# SiO₂ on β-Ga₂O₃: which end of the S scale is pinned?

## Levels and model

**Lecturer:** Let $a$ be the semiconductor, β-Ga₂O₃, and $b$ the dielectric, SiO₂. The affinity $\chi$ and the neutrality level $\Phi$ of each are positive energies measured down from its own vacuum level. The conduction-band step is $\Delta E_c = E_{c,b}-E_{c,a}$, positive when the dielectric's edge lies higher.

**Student:** And the numbers?

**Lecturer:** They are assumed parameters of a model of this stack, so the offsets below are the model's:

| | assumed $\chi$ (eV) | assumed $\Phi$ (eV) |
|---|---|---|
| $a$, semiconductor | 4.0 | 4.8 |
| $b$, dielectric | 0.9 | 5.4 |

Write $m = N_b - N_a$ for the mismatch of the neutrality levels, where $N$ is the energy of such a level on a common scale. With the vacuum levels aligned, $N=-\Phi$ on each side, so the mismatch starts at

$$m_0=\Phi_a-\Phi_b ,$$

which is -0.600 eV here.

**Student:** What changes it?

**Lecturer:** Charge transfer through interface states. The model has three premises.

- Per unit area, $n = D\,m$ electrons pass from $b$ to $a$; a negative $n$ means transfer from $a$ to $b$. The coefficient $D$ is constant, with an assumed value of 2 × 10¹³ eV⁻¹ cm⁻².
- The two opposite sheets of charge are an assumed 0.2 nm apart, and no other charge sits between them.
- The layer between them has relative permittivity $\varepsilon_r$ = 3.57. This is the compiled high-frequency value for Ga₂O₃ (M. Schubert 2016), assigned to the layer on the assumption that electrons respond and ions stay fixed.

The dipole shifts all electron levels of $b$ by the same energy $\Delta$ relative to those of $a$. The parameter $S$ is defined by $S=m/m_0$, with $m$ the mismatch after the transfer.

## The wrong attempt

**Student:** This is my attempt. It is marked wrong, and so is its answer.

> **Wrong attempt**
>
> **Line 1.** For positive $n$, side $b$ has lost electrons and is positively charged. Its electron levels go down by the electron charge times the voltage across the layer:
> $$\Delta=-\frac{e^2 n\,\delta}{\varepsilon_r\varepsilon_0}=-\kappa m,\qquad \kappa=\frac{e^2D\,\delta}{\varepsilon_r\varepsilon_0}.$$
>
> **Line 2.** The mismatch after the transfer is $m=m_0+\Delta=m_0-\kappa m$. Hence
> $$S=\frac{m}{m_0}=\frac{1}{1+\kappa}.$$
> The setting gives $\kappa$ = 0.203 and $S$ = 0.831.
>
> **Line 3.** $S$ measures screening. So $S=1$ is the pinned limit, with neutrality levels aligned, and $S=0$ is the electron-affinity limit, with vacuum levels aligned.
>
> **Line 4.** Linear interpolation between these limits gives
> $$\Delta E_c^{\text{wrong}}=(1-S)(\chi_a-\chi_b)+S\big[(\chi_a-\Phi_a)-(\chi_b-\Phi_b)\big]=\chi_a-\chi_b-S(\Phi_a-\Phi_b).$$
>
> **Line 5.** The step is 3.599 eV. **(Wrong answer.)**

## The symptom

**Student:** The algebra in line 4 is sound, and the answer lies between the two limits. Why should I give it up?

**Lecturer:** Because it demands a dipole that its own charge transfer cannot supply. With aligned vacuum levels the step is $\chi_a-\chi_b$, or 3.100 eV. What shift $\Delta$ does your answer need on top of that?

**Student:** The difference, $-S m_0$. That is 0.499 eV.

**Lecturer:** And which mismatch does that shift leave?

**Student:** $m_0-Sm_0=(1-S)m_0$, which is -0.101 eV.

**Lecturer:** Now put that mismatch into your line 1.

**Student:** $\Delta=-\kappa(1-S)m_0$ gives 0.0205 eV. But I needed 0.499 eV.

**Lecturer:** The two differ by the factor

$$\frac{-Sm_0}{-\kappa(1-S)m_0}=\frac{1}{\kappa^2},$$

because $S/(1-S)=1/\kappa$. In this setting the factor is 24.3. A self-consistent answer would make it 1.

**Student:** Perhaps the fault is in line 1, then, and not in my limits.

**Lecturer:** Take away the interface states and line 1 has nothing left to contribute. With $D=0$, no electron passes, so $\Delta=0$ and the step must be $\chi_a-\chi_b$. Line 2 gives $\kappa=0$ and $S=1$. What does line 4 give at $S=1$?

**Student:** $(\chi_a-\Phi_a)-(\chi_b-\Phi_b)$, the pinned step. I have pinned the levels with no states to pin them.

## The faulty line

**Lecturer:** So line 3 is the faulty one. It exchanges the two limits.

**Student:** But $S$ is called a screening parameter. More $S$ ought to mean more screening.

**Lecturer:** The definition decides. $S=m/m_0$ is the fraction of the mismatch that *survives*. The fraction screened away is $1-S=\kappa/(1+\kappa)$, and this is the one that grows with $D$.

| | $\kappa$ | mismatch $m$ | what is aligned |
|---|---|---|---|
| $S=1$ | $0$ | $m_0$ | vacuum levels |
| $S\to0$ | $\to\infty$ | $\to 0$ | neutrality levels |

## The mended derivation

**Student:** Then lines 1 and 2 stand, and I start again from there?

**Lecturer:** Yes, and no interpolation has to be guessed. On a scale with the vacuum level of $a$ at zero, where are the two conduction edges?

**Student:** $E_{c,a}=-\chi_a$. On the other side everything is shifted by the dipole, so $E_{c,b}=-\chi_b+\Delta$. Therefore

$$\Delta E_c=\chi_a-\chi_b+\Delta .$$

**Lecturer:** And $\Delta$ follows from the definition of $S$.

**Student:** The mismatch goes from $m_0$ to $Sm_0$, so

$$\Delta=m-m_0=-(1-S)(\Phi_a-\Phi_b).$$

Inserting this gives

$$\Delta E_c=\chi_a-\chi_b-(1-S)(\Phi_a-\Phi_b).$$

**Lecturer:** Now collect each affinity with its own neutrality level:

$$\boxed{\;\Delta E_c=(\chi_a-\Phi_a)-(\chi_b-\Phi_b)+S(\Phi_a-\Phi_b)\;}$$

**Student:** That form still bothers me. At $S=0$ the last term drops out and the affinities remain. Doesn't that make $S=0$ the affinity limit after all?

**Lecturer:** Look at what stands beside each affinity. The conduction edge of a solid lies $h=\Phi-\chi$ above its neutrality level. At $S=0$ the formula reads

$$\Delta E_c=h_b-h_a .$$

That is the step between two edges whose heights are counted from one shared neutrality level. At $S=1$ the $\Phi$ terms cancel, and $\chi_a-\chi_b$ is left.

**Student:** So with the assumed levels, $h_a$ is 0.8 eV and $h_b$ is 4.5 eV. The pinned step is 3.700 eV. But that is larger than the affinity step of 3.100 eV. Shouldn't a screening dipole make the step smaller?

**Lecturer:** It makes the magnitude of the neutrality mismatch smaller. The conduction step moves by $-(1-S)m_0$, and $m_0$ is negative here. The neutrality level of the dielectric starts below that of the semiconductor, so electrons pass from $a$ to $b$. The dielectric becomes negative, and its electron levels rise.

**Student:** Then the mended step is 3.201 eV.

**Lecturer:** Put it through the test that your first answer failed.

**Student:** The shift it needs is 0.101 eV. The mismatch it leaves is $Sm_0$, or -0.499 eV. Line 1 turns that mismatch into $-\kappa Sm_0$, which is 0.101 eV. The dipole needed and the dipole supplied agree.

## The size of the error

**Lecturer:** Subtract the correct expression from the wrong one.

**Student:**

$$\Delta E_c^{\text{wrong}}-\Delta E_c=-Sm_0+(1-S)m_0=(1-2S)(\Phi_a-\Phi_b).$$

In the setting this is 0.398 eV, or 12.4 percent of the correct step. But the error vanishes at $S=\tfrac12$. If I had tested my formula there, it would have passed.

**Lecturer:** It would have passed because exchanging $S$ with $1-S$ changes nothing at one half. That point corresponds to $\kappa=1$, so a test there cannot tell the two assignments apart. The limits can.

**Student:** Could I at least say that my mistake makes the step too high?

**Lecturer:** For this value of $D$, yes. Keep the other parameters and vary $D$:

| transfer coefficient | $S$ | correct step (eV) | wrong step (eV) | wrong minus correct (eV) |
|---|---|---|---|---|
| $0$ | 1 | 3.100 | 3.700 | 0.600 |
| $D$ | 0.831 | 3.201 | 3.599 | 0.398 |
| $10D$ | 0.330 | 3.502 | 3.298 | -0.204 |
| $\to\infty$ | 0 | 3.700 | 3.100 | -0.600 |

The error changes sign between $D$ and $10D$, where $S$ passes one half. Its magnitude is largest at the two limits, where it equals $|\Phi_a-\Phi_b|$.

The plot below shows both steps against the transfer coefficient, with the assumed levels, $\delta$ = 0.2 nm and $\varepsilon_r$ = 3.57 held fixed. The correct step rises from the affinity value towards the pinned one, while the wrong step falls the opposite way. They cross at 9.9 × 10¹³ eV⁻¹ cm⁻², where $S=\tfrac12$.

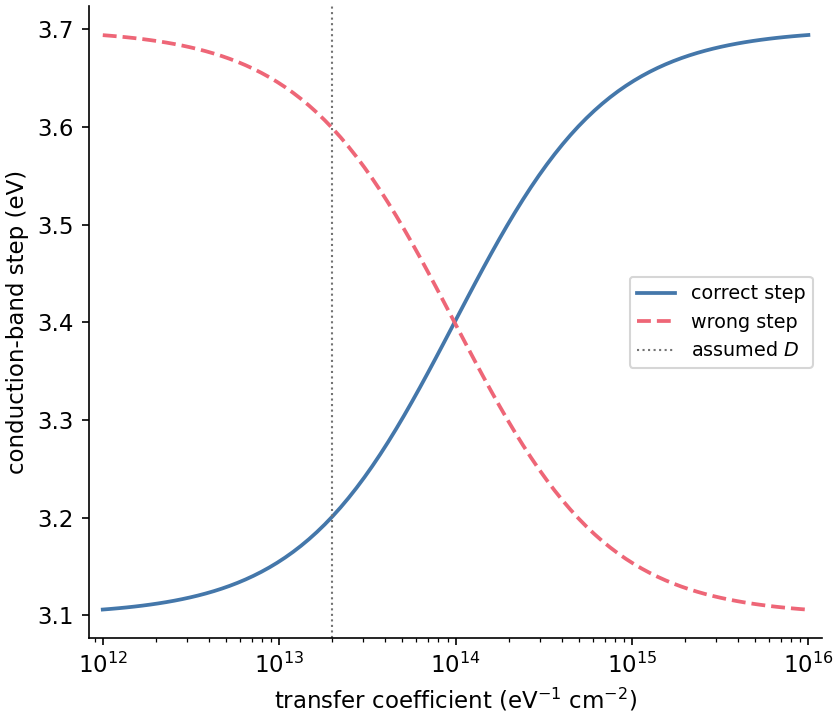

**Student:** Does the valence side escape, since I never used a neutrality level there?

**Lecturer:** No. Let $E_g$ be the band gap of each solid, unchanged by the dipole. The downward valence step from $a$ to $b$ is

$$E_{v,a}-E_{v,b}=E_{g,b}-E_{g,a}-\Delta E_c .$$

Whatever is wrongly added to the conduction step is taken from this one. Your attempt therefore overstates the barrier for electrons and understates the barrier for holes by the same 0.398 eV.

**Student:** That is still a modest fraction of the electron barrier.

**Lecturer:** Compare Boltzmann weights instead. At temperature $T$, a state at the conduction edge of the dielectric has the weight $e^{-\Delta E_c/k_BT}$ relative to a state at the conduction edge of the semiconductor. The wrong step lowers this weight by the factor

$$\exp\!\left[\frac{(1-2S)(\Phi_a-\Phi_b)}{k_BT}\right],$$

which at 300 K is 4.8 × 10⁶.

**Student:** So exchanging the limits costs 0.398 eV in the step and that factor in the weight. The mended model value is $\Delta E_c$ = 3.201 eV.